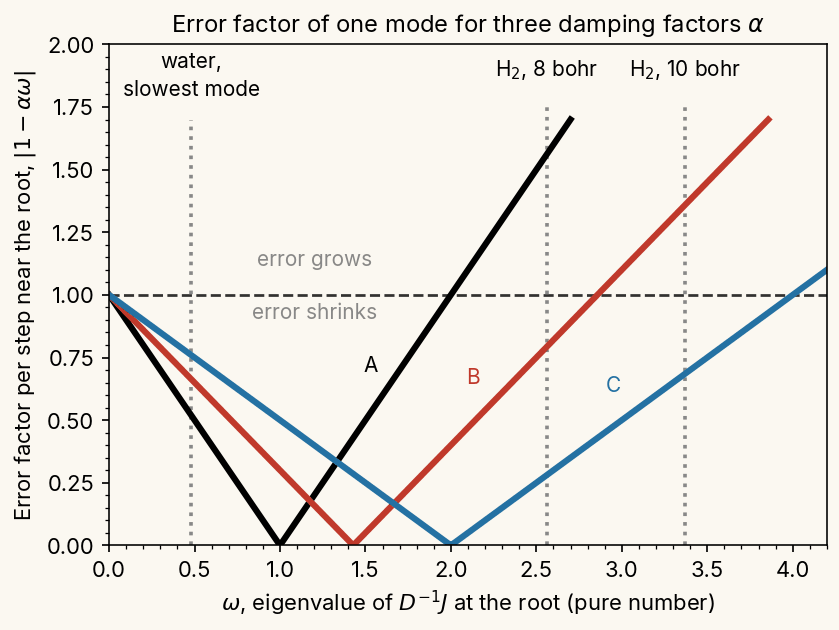

You can get a damping factor out of this plot, and also what it costs you. Take the pieces one at a time.

**The setting.** The coupled-cluster (CCSD) equations $R(t)=0$ for the amplitudes $t$ are solved by repeating

$$t \leftarrow t-\alpha D^{-1}R(t),$$

where $D$ is the diagonal matrix of orbital-energy differences and $\alpha$ is the damping factor. Let $J$ be the true Jacobian of $R$ at the solution. Close to the solution, an error along an eigenvector of $D^{-1}J$ with eigenvalue $\omega$ is multiplied by $1-\alpha\omega$ at each step. The plot shows the size of that number.

**1. One V gives you α.** A curve touches zero where $\alpha\omega=1$, so $\alpha$ is one over the position of its foot. The foot of A is at $\omega=1$: that is the undamped iteration. Read off B and C the same way; you'll need C's value in step 5.

The two arms also mean different things. On the left arm each step falls short and the error keeps its sign. On the right arm each step overshoots and the error changes sign every time.

**2. The dashed line gives you yes or no.** Below it, a small error dies out. Each V meets it again at twice the position of its foot, so halving $\alpha$ doubles the range of $\omega$ you can tolerate.

"No" means only that the iteration is pushed away from this solution. Where it ends up is decided by the nonlinear terms. For H₂ at 8 bohr (minimal STO-3G basis), curve A is well above the line, yet the undamped iteration started from zero doesn't blow up: it settles into a repeating cycle of eight values. At 10 bohr it does grow without limit.

**3. The H₂ lines give you the decision.** With the singles zero by symmetry, this H₂ problem has one independent amplitude, the double excitation, so one dotted line stands for the whole problem. Go up the 10 bohr line and see which curve you meet below the dashed line. There is only one. Call it the survivor; it also handles 8 bohr, and faster.

**4. The water line gives you the price.** Now follow the survivor back to the left, to water near its equilibrium geometry in the same basis. Its height there is about 0.76, while the undamped curve is at about 0.52. An error factor $f$ costs $-1/\log_{10} f$ steps per decimal digit:

- undamped: $-1/\log_{10}0.52\approx3.5$ steps
- survivor: $-1/\log_{10}0.76\approx8.4$ steps

So the setting that rescues stretched H₂ makes water more than twice as expensive.

Water has many modes, but one line is enough here. If an undamped mode has factor $\lambda$, damping turns it into $1-\alpha+\alpha\lambda$, whose size is at most $1-\alpha+\alpha|\lambda|$ for $0<\alpha\le1$. The slowest undamped mode has a positive $\lambda$ and reaches that bound, so it remains the slowest.

**5. Read the plot backwards to tune α.** In a real run you don't know $\omega$ in advance, because it belongs to the solution you're still looking for. But once one mode dominates, you can measure the ratio $r$ of the lengths of successive steps. That is a height on the plot, and a horizontal line at that height generally cuts a V twice. The sign pattern picks the arm:

$$\omega=\frac{1-r}{\alpha}\ \text{(steps keep their direction)},\qquad \omega=\frac{1+r}{\alpha}\ \text{(steps alternate)}.$$

Try it with the survivor at 10 bohr: take its height on the dotted line as $r$, its $\alpha$ from step 1, and the alternating formula. You should land back on the dotted line, at $\omega\approx3.4$. For a single mode the best choice puts the foot of the V right there, so $\alpha\approx1/3.4\approx0.3$, a stronger damping than any of the three drawn.

**6. Two lines at once give you the limit of damping.** Suppose one calculation contained both the water value, $\omega\approx0.48$, and the 10 bohr value, $\omega\approx3.37$. (They belong to different molecules here; this is a thought experiment.) The slower of the two modes sets the pace. Moving the foot right lowers the error factor at 3.37 and raises it at 0.48, so the best compromise makes the two heights equal:

$$\alpha=\frac{2}{0.48+3.37}\approx0.52,\qquad f=\frac{3.37-0.48}{3.37+0.48}\approx0.75.$$

Compare that with the larger of the survivor's two heights: it was already almost optimal. For real, positive $\omega$, the best $f$ depends only on the ratio of the largest to the smallest, here about 7. No single $\alpha$ can beat it. If 0.75 is too slow for you, stop tuning $\alpha$ and change the method: use a better approximation to $J$ than $D$, or an accelerator such as DIIS that combines several past steps.